\section*{Initial solute transient in a quiescent melt}

\subsection*{Statement}

A melt that holds a solute at the uniform concentration $C_0$ is frozen from one end. Concentrations are numbers of solute atoms per unit volume, $X$ is the position measured from the end that freezes first, and $t$ is the time since freezing began. The premises are the following.

\begin{itemize}
\item[(P1)] The interface is a plane that advances at the constant speed $v>0$. The melt fills the half-space $X>vt$.
\item[(P2)] Solid and melt have the same density, and the melt is at rest. Solute moves in it by Fick's law with a constant diffusivity $D$, without sources or sinks.
\item[(P3)] Solute does not diffuse in the solid.
\item[(P4)] At the interface the concentrations in the solid and in the melt obey $C_s=kC_L$, with a constant partition coefficient $0<k<1$.
\item[(P5)] At $t=0$ the melt has $C_L=C_0$. At later times $C_L$ is bounded and tends to $C_0$ far ahead of the interface.
\end{itemize}

Under these premises the solid at the distance $x$ from the first-frozen end has the concentration
\begin{equation}\label{eq:main}
\frac{C_s}{C_0}=\frac12\left\{1+\operatorname{erf}\frac{\sqrt s}{2}+(2k-1)\,e^{-k(1-k)s}\operatorname{erfc}\frac{(2k-1)\sqrt s}{2}\right\},\qquad s=\frac{vx}{D}.
\end{equation}
Here $\operatorname{erf}y=(2/\sqrt\pi)\int_0^y e^{-\eta^2}d\eta$ and $\operatorname{erfc}y=1-\operatorname{erf}y$, so that $\operatorname{erfc}(-y)=2-\operatorname{erfc}y$.

The concentration rises strictly from $kC_0$ at $x=0$ towards $C_0$. Per unit area, the solute missing from the solid adds up to $C_0(D/v)(1-k)/k$. For $k<1/2$ the final approach to $C_0$ is exponential, with the decay length $D/[k(1-k)v]$.

\subsection*{The boundary-value problem}

By (P2) the melt obeys $\partial C_L/\partial t=D\,\partial^2C_L/\partial X^2$. In a time $dt$ the interface sweeps over a layer that holds $C_Lv\,dt$ solute atoms per unit area. The solid keeps $kC_Lv\,dt$ of them, and the rest must diffuse into the melt. Hence
\begin{equation}\label{eq:balance}
(1-k)\,v\,C_L=-D\,\frac{\partial C_L}{\partial X}\qquad\text{at }X=vt .
\end{equation}
Introduce the reduced distance ahead of the interface, the reduced time and the reduced concentration,
\begin{equation}
z=\frac{v(X-vt)}{D},\qquad s=\frac{v^2t}{D},\qquad u(z,s)=\frac{C_L}{C_0}.
\end{equation}
The time derivative at fixed $X$ becomes $(v^2/D)(\partial_s-\partial_z)$, and $D\,\partial_X^2$ becomes $(v^2/D)\,\partial_z^2$. With subscripts $z$ and $s$ on reduced fields denoting partial derivatives, the problem is
\begin{equation}\label{eq:pde}
u_s=u_{zz}+u_z\qquad(z>0,\ s>0),
\end{equation}
\begin{equation}\label{eq:bc}
u_z+(1-k)\,u=0\qquad(z=0,\ s>0),
\end{equation}
with $u(z,0)=1$ and $u$ bounded.

The solid at $x$ froze at the time $t=x/v$ and by (P3) keeps the concentration it received then. The reduced time of its freezing is therefore the $s=vx/D$ of Eq.~\eqref{eq:main}, and the quantity sought is
\begin{equation}
f(s)=\frac{C_s}{C_0}=k\,u(0,s).
\end{equation}
Both derivations use the abbreviations
\begin{equation}\label{eq:abbr}
b=k-\tfrac12,\qquad \kappa=k(1-k)=\tfrac14-b^2,\qquad E(s)=\tfrac12\operatorname{erfc}\left(-\frac{\sqrt s}{2}\right).
\end{equation}
The function $E$ equals $\frac12[1+\operatorname{erf}(\sqrt s/2)]$. It starts at $E(0)=1/2$ and has the derivative $E'=e^{-s/4}/(4\sqrt{\pi s})$. In this notation Eq.~\eqref{eq:main} reads
\begin{equation}\label{eq:short}
f(s)=E(s)+b\,e^{-\kappa s}\operatorname{erfc}(b\sqrt s).
\end{equation}

\subsection*{First derivation: Laplace transform in time}

\paragraph{The transformed field.}
For real $p>0$ let $U(z,p)=\int_0^\infty e^{-ps}u(z,s)\,ds$. The transform of $u_s$ is $pU-1$, because $u$ starts at 1. Equation~\eqref{eq:pde} becomes the ordinary differential equation
\begin{equation}
U_{zz}+U_z-pU=-1 .
\end{equation}
A particular solution is $1/p$. The homogeneous solutions are $e^{\mu z}$ with $\mu^2+\mu-p=0$, that is
\begin{equation}
\mu=-\tfrac12\pm q,\qquad q=\sqrt{p+\tfrac14}>\tfrac12 .
\end{equation}
The upper sign gives a solution that grows with $z$. It is excluded, since a bounded $u$ has a transform that is bounded in $z$. Thus $U=1/p+A\,e^{-(q+1/2)z}$ with an amplitude $A(p)$.

The interface condition~\eqref{eq:bc} has constant coefficients and holds for $U$ in the same form:
\begin{equation}
-\left(q+\tfrac12\right)A+(1-k)\left(\frac1p+A\right)=0 .
\end{equation}
The coefficient of $A$ is $-(q+b)$, and $q+b>k>0$. Solving for $A$ gives
\begin{equation}\label{eq:U}
U(z,p)=\frac1p+\frac{1-k}{p\,(q+b)}\,e^{-(q+1/2)z}.
\end{equation}

\paragraph{The interface value.}
Set $z=0$ and use $b+1-k=\frac12$ and $p=(q-\frac12)(q+\frac12)$. The transform of $f$ is
\begin{equation}\label{eq:F}
F(p)=\frac{k\,(q+\frac12)}{p\,(q+b)}=\frac{k}{(q-\frac12)(q+b)}=\frac{1}{q-\frac12}-\frac{1}{q+b}.
\end{equation}
The last step holds because the two denominators differ by $b+\frac12=k$. Both terms have the form $1/(q+a)$ with $|a|\le\frac12$, so one transform pair serves to invert them.

\paragraph{The transform pair.}
Consider $g(s)=e^{a^2s}\operatorname{erfc}(a\sqrt s)$. Differentiation gives
\begin{equation}
g'=a^2g-\frac{a}{\sqrt{\pi s}},\qquad g(0)=1 .
\end{equation}
Since $0<g<2e^{s/4}$, its transform $\hat g(P)$ exists for $P>1/4$. The transform of $1/\sqrt{\pi s}$ is $1/\sqrt P$, by the Gaussian integral. Therefore $P\hat g-1=a^2\hat g-a/\sqrt P$, and
\begin{equation}
\hat g=\frac{1-a/\sqrt P}{P-a^2}=\frac{1}{\sqrt P\,(\sqrt P+a)},\qquad
\frac{1}{\sqrt P}-a\hat g=\frac{1}{\sqrt P+a}.
\end{equation}
Now put $P=p+\frac14$, so that $\sqrt P=q$. This shift multiplies the original function by $e^{-s/4}$, and the pair is
\begin{equation}\label{eq:pair}
\frac{1}{q+a}=\int_0^\infty e^{-ps}\left[\frac{e^{-s/4}}{\sqrt{\pi s}}-a\,e^{(a^2-1/4)s}\operatorname{erfc}(a\sqrt s)\right]ds .
\end{equation}

\paragraph{Inversion.}
Take Eq.~\eqref{eq:pair} with $a=-\frac12$ and subtract it with $a=b$, as Eq.~\eqref{eq:F} prescribes. The terms $e^{-s/4}/\sqrt{\pi s}$ cancel. The exponent $a^2-\frac14$ is zero in the first case and $-\kappa$ in the second. By Lerch's theorem, two continuous functions with the same Laplace transform coincide, so
\begin{equation}
f(s)=\tfrac12\operatorname{erfc}\left(-\frac{\sqrt s}{2}\right)+b\,e^{-\kappa s}\operatorname{erfc}(b\sqrt s).
\end{equation}
This is Eq.~\eqref{eq:short}, and hence Eq.~\eqref{eq:main}.

\subsection*{Second derivation: images and a rate equation}

\paragraph{A field that vanishes at the interface.}
Apply the operator of the interface condition to the whole melt, and define
\begin{equation}\label{eq:phidef}
\phi(z,s)=\frac{u_z+(1-k)\,u}{1-k}.
\end{equation}
Equation~\eqref{eq:pde} has constant coefficients, so $u_z$ solves it together with $u$, and so does $\phi$. The interface condition makes $\phi$ vanish at $z=0$, and the uniform initial melt makes it start at 1:
\begin{equation}\label{eq:phiproblem}
\phi_s=\phi_{zz}+\phi_z,\qquad \phi(0,s)=0,\qquad \phi(z,0)=1 .
\end{equation}
The partition coefficient has dropped out of this problem.

\paragraph{Solution by images.}
Write $\phi=e^{-z/2-s/4}\psi$. After the exponential factor is divided out, $\phi_s$ becomes $\psi_s-\psi/4$ and $\phi_{zz}+\phi_z$ becomes $\psi_{zz}-\psi/4$. Hence $\psi$ obeys the heat equation $\psi_s=\psi_{zz}$, with $\psi(0,s)=0$ and $\psi(z,0)=e^{z/2}$.

Continue the initial data to negative $z$ as an odd function. The solution on the whole line then stays odd and vanishes at $z=0$. With the Gaussian heat kernel it is
\begin{equation}\label{eq:image}
\psi(z,s)=\frac{1}{2\sqrt{\pi s}}\int_0^\infty\left[e^{-(y-z)^2/4s}-e^{-(y+z)^2/4s}\right]e^{y/2}\,dy .
\end{equation}
If $\phi$ is bounded, $\psi$ is bounded by a multiple of $e^{z/2}$ on each finite time interval. The uniqueness theorem for the heat equation with exponentially bounded solutions then identifies Eq.~\eqref{eq:image} as the required $\psi$.

Complete the squares in the exponents,
\begin{equation}
-\frac{(y\mp z)^2}{4s}+\frac y2=-\frac{(y\mp z-s)^2}{4s}\pm\frac z2+\frac s4 .
\end{equation}
For any real $c$, the integral of $e^{-(y-c)^2/4s}/(2\sqrt{\pi s})$ over $y>0$ is $\frac12\operatorname{erfc}[-c/(2\sqrt s)]$. Use this with $c=s+z$ and with $c=s-z$, and restore the factor $e^{-z/2-s/4}$:
\begin{equation}\label{eq:phi}
\phi=1-\tfrac12\operatorname{erfc}\frac{z+s}{2\sqrt s}-\tfrac12\,e^{-z}\operatorname{erfc}\frac{z-s}{2\sqrt s}.
\end{equation}
In the slope at $z=0$, each error function contributes $e^{-s/4}/(2\sqrt{\pi s})$, and the factor $e^{-z}$ contributes $E(s)$. Thus
\begin{equation}\label{eq:slope}
\phi_z(0,s)=E+\frac{e^{-s/4}}{\sqrt{\pi s}}=E+4E' .
\end{equation}

\paragraph{The rate equation.}
Definition~\eqref{eq:phidef} gives $u_z=(1-k)(\phi-u)$. Differentiating once more and inserting $u_z$ again gives $u_{zz}=(1-k)\phi_z-(1-k)^2(\phi-u)$. The sum of the two is $u_s$, by Eq.~\eqref{eq:pde}, so
\begin{equation}\label{eq:local}
u_s+\kappa u=(1-k)\,\phi_z+\kappa\,\phi .
\end{equation}
No space derivative of $u$ is left. For $s>0$ the right side is continuous up to $z=0$, and so the relation holds at the interface as well. There $\phi=0$, and Eq.~\eqref{eq:slope} supplies $\phi_z$. Multiplication by $k$ gives
\begin{equation}\label{eq:rate}
f'+\kappa f=\kappa\,(E+4E'),\qquad f(0)=k .
\end{equation}
The initial value expresses that the first solid forms from melt of concentration $C_0$.

\paragraph{Integration.}
Put $f=E+r$. Since $4\kappa-1=-4b^2$, the remainder $r$ obeys
\begin{equation}
r'+\kappa r=-b^2\,\frac{e^{-s/4}}{\sqrt{\pi s}},\qquad r(0)=k-\tfrac12=b .
\end{equation}
Multiply by the integrating factor $e^{\kappa s}$ and use $\kappa-\frac14=-b^2$:
\begin{equation}
e^{\kappa s}r=b-b^2\int_0^s\frac{e^{-b^2\sigma}}{\sqrt{\pi\sigma}}\,d\sigma=b-b\operatorname{erf}(b\sqrt s).
\end{equation}
The integral follows from the substitution $\eta=b\sqrt\sigma$ for either sign of $b$, and for $b=0$ both sides vanish. Hence $r=b\,e^{-\kappa s}\operatorname{erfc}(b\sqrt s)$, and $f=E+r$ is again Eq.~\eqref{eq:short}.

\subsection*{What each route assumes}

Both routes start from Eqs.~\eqref{eq:pde} and~\eqref{eq:bc}, so both rest on (P1)--(P5). They use these premises at different steps and need different regularity of the solution.

\paragraph{The transform route.}
Constancy of $v$, $D$ and $k$ in time turns the problem into an ordinary differential equation with an algebraic interface condition. The uniform initial melt gives the particular solution $1/p$. The unbounded melt, together with the bound on $u$, removes the growing exponential. The route integrates over all times, and it takes $u$ to be bounded for all $s>0$. It further assumes that derivatives with respect to $z$ may be taken under the transform integral, and that $f$ is continuous, as Lerch's theorem requires. The value $f(0)=k$ is an outcome of this route.

\paragraph{The image route.}
Constancy of the coefficients makes the operator in Eq.~\eqref{eq:phidef} commute with the diffusion equation. The uniform initial melt gives $\phi(z,0)=1$, and the unbounded melt allows a single reflection to satisfy the boundary condition. The route can be carried out on any finite time interval. It differentiates the diffusion equation once, which the smoothness of solutions of the heat equation in the interior permits. It assumes that $u_z$ is bounded, is continuous up to the interface for $s>0$, and tends to zero as $s\to0$ at each $z>0$. It also assumes that $u$ is continuous at the corner $z=s=0$, because $f(0)=k$ is an input here.

\paragraph{A solution that meets both sets of conditions.}
For $0\le\lambda\le1$ define
\begin{equation}
T_\lambda=e^{-\lambda z-\lambda(1-\lambda)s}\operatorname{erfc}\frac{z+(1-2\lambda)s}{2\sqrt s},\qquad G=\frac{e^{-(z+s)^2/4s}}{\sqrt{\pi s}} .
\end{equation}
Each $T_\lambda$ lies between 0 and 2. It vanishes as $z\to\infty$, and also as $s\to0$ at fixed $z>0$. Differentiation gives $\partial_zT_\lambda=-\lambda T_\lambda-G$ and
\begin{equation}
\partial_sT_\lambda=-\lambda(1-\lambda)T_\lambda+\left(\frac{z}{2s}+\lambda-\frac12\right)G=\partial_z^2T_\lambda+\partial_zT_\lambda .
\end{equation}
The combination
\begin{equation}\label{eq:field}
u=1-\tfrac12T_0+\frac{1-k}{2k}\,T_1+\frac{2k-1}{2k}\,T_{1-k}
\end{equation}
is therefore a bounded solution of Eq.~\eqref{eq:pde} that starts at 1 and tends to 1 far from the interface. The three coefficients of the $T_\lambda$ add up to zero, so $G$ cancels from the gradient:
\begin{equation}
u_z=-\frac{1-k}{2k}\left[T_1+(2k-1)\,T_{1-k}\right].
\end{equation}
It follows that $u_z+(1-k)u=(1-k)(1-\frac12T_0-\frac12T_1)$. This is $(1-k)\phi$ with the $\phi$ of Eq.~\eqref{eq:phi}, and it vanishes at $z=0$, so the interface condition holds.

The gradient is bounded and vanishes as $s\to0$ for $z>0$, and its bound makes $u$ continuous at the corner. The conditions of the image route are thus met. The second derivative $u_{zz}$ is bounded by a constant plus a multiple of $1/\sqrt s$, which is integrable against $e^{-ps}$. Differentiation under the transform integral is thus allowed, and the conditions of the transform route are met too. Equation~\eqref{eq:field} is the concentration profile in the melt.

\subsection*{Consequences}

\paragraph{Monotonic rise.}
Equations~\eqref{eq:rate} and~\eqref{eq:short} give
\begin{equation}
f'=\kappa\left[\frac{e^{-s/4}}{\sqrt{\pi s}}-b\,e^{-\kappa s}\operatorname{erfc}(b\sqrt s)\right].
\end{equation}
For $b\le0$ the bracket is positive term by term. For $b>0$ it is positive by the inequality $\operatorname{erfc}y<e^{-y^2}/(y\sqrt\pi)$, valid for $y>0$. So $f$ rises strictly, and by Eq.~\eqref{eq:short} its limit is 1. At small $s$ the slope is $\kappa/\sqrt{\pi s}+O(1)$, whence
\begin{equation}
f=k\left[1+2(1-k)\sqrt{s/\pi}\,\right]+O(s).
\end{equation}

\paragraph{Final approach.}
For $k<1/2$ the constant $b$ is negative, and the reflection rule for erfc gives
\begin{equation}\label{eq:tail}
1-f=(1-2k)\,e^{-\kappa s}+\rho,\qquad
\rho=\tfrac12\operatorname{erfc}\frac{\sqrt s}{2}-|b|\,e^{-\kappa s}\operatorname{erfc}(|b|\sqrt s).
\end{equation}
By the same inequality each of the two terms of $\rho$ is smaller than $e^{-s/4}/\sqrt{\pi s}$, which therefore bounds $|\rho|$. Since $\kappa<1/4$, the term in $e^{-\kappa s}$ dominates at large $s$. The decay length in the solid is $L=D/(\kappa v)$.

\paragraph{Solute balance.}
By Eq.~\eqref{eq:F} the transform of the positive function $1-f$ is $1/p-F=(1-k)/[(q+\frac12)(q+b)]$. Letting $p\to0$, so that $q\to\frac12$, gives
\begin{equation}
\int_0^\infty(C_0-C_s)\,dx=C_0\,\frac Dv\,\frac{1-k}{k}.
\end{equation}
As $s\to\infty$, the profile~\eqref{eq:field} tends to $1+[(1-k)/k]\,e^{-z}$. The excess solute in this steady layer equals the amount missing from the solid.

\paragraph{Small partition coefficient.}
The enrichment of the melt at the interface is $h=u(0,s)=f/k$. By Eq.~\eqref{eq:rate} it obeys $h'=(1-k)(E+4E')-\kappa h$ with $h(0)=1$. For $k\to0$ the equation becomes $h_0'=E+4E'$, and its solution is
\begin{equation}\label{eq:h0}
h_0(s)=(2+s)\,E(s)+\sqrt{s/\pi}\;e^{-s/4}.
\end{equation}
Subtracting the two equations and integrating gives $h_0-h=k(h_0-1)+\kappa\int_0^sh\,d\sigma$. This is positive for $s>0$, and $h_0$ increases with $s$, so
\begin{equation}\label{eq:bound}
0<1-\frac{h}{h_0}<k\,(1+s).
\end{equation}
While $k(1+s)$ is small, the solid therefore follows $C_s=kC_0h_0(s)$ to within that fraction. At large $s$ the function $h_0$ approaches the straight line $2+s$.

\subsection*{A model of aluminium in directionally solidified silicon}

Let silicon that contains aluminium be solidified at 5~mm/h under the premises (P1)--(P5). Take an assumed partition coefficient $k$ of 0.002 and an assumed diffusivity $D$ in the melt of 0.02~mm$^2$/s. The numbers that follow belong to this model.

The unit of length is $D/v$ = 14.4~mm, and the unit of time is $D/v^2$ = 2.88~h. Equations~\eqref{eq:main} and~\eqref{eq:h0} give the following values.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$x$ (mm) & $s$ & $C_s/C_0$ (\%) & $h$ & $h_0$ \\
\hline
1 & 0.0694 & 0.267 & 1.333 & 1.334 \\
10 & 0.694 & 0.467 & 2.336 & 2.341 \\
50 & 3.47 & 1.07 & 5.367 & 5.400 \\
100 & 6.94 & 1.77 & 8.838 & 8.927 \\
300 & 20.8 & 4.46 & 22.28 & 22.83 \\
\hline
\end{tabular}
\end{center}

In the last row $h$ lies below $h_0$ by 2.4\,\%, within the bound of 4.4\,\% set by Eq.~\eqref{eq:bound}. The decay length of the transient is $L$ = 7.21~m. Solving Eq.~\eqref{eq:main} for $x$ shows that the solid reaches half of $C_0$ at 4.97~m and nine tenths of $C_0$ at 16.6~m. These distances agree, to the figures given, with $x=L\ln[(1-2k)/(1-f)]$, which follows from the leading term of Eq.~\eqref{eq:tail}.

From a few times $D/v$ to a small fraction of $L$, the small-$k$ form $kh_0$ and the leading term of the final approach both lie close to the full solution, so that together they cover the whole transient. The figure shows these two approximations and Eq.~\eqref{eq:main} against $x$ on logarithmic axes, for $k$ = 0.002 and $D/v$ = 14.4~mm. Near the first-frozen end only $kh_0$ follows the solution down to $k$, while the exponential form tends to $2k$; around $L$ and beyond, $kh_0$ keeps growing and only the exponential form levels off with the solution at 1.

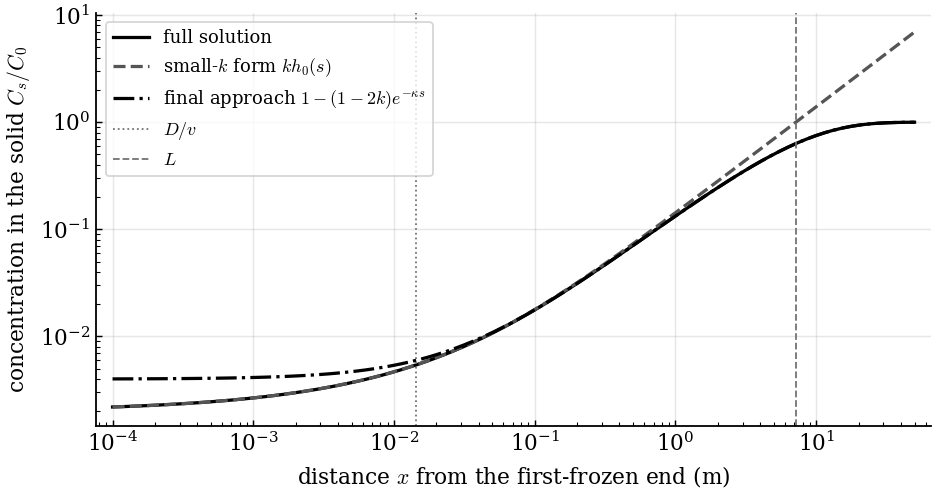

The first 300~mm of solid thus lie in the early part of the transient. Their mean concentration, the average of Eq.~\eqref{eq:main} over that length, is 2.43\,\% of $C_0$. The remaining 97.6\,\% of the solute that this volume held as a melt is stored in the enriched layer ahead of the interface.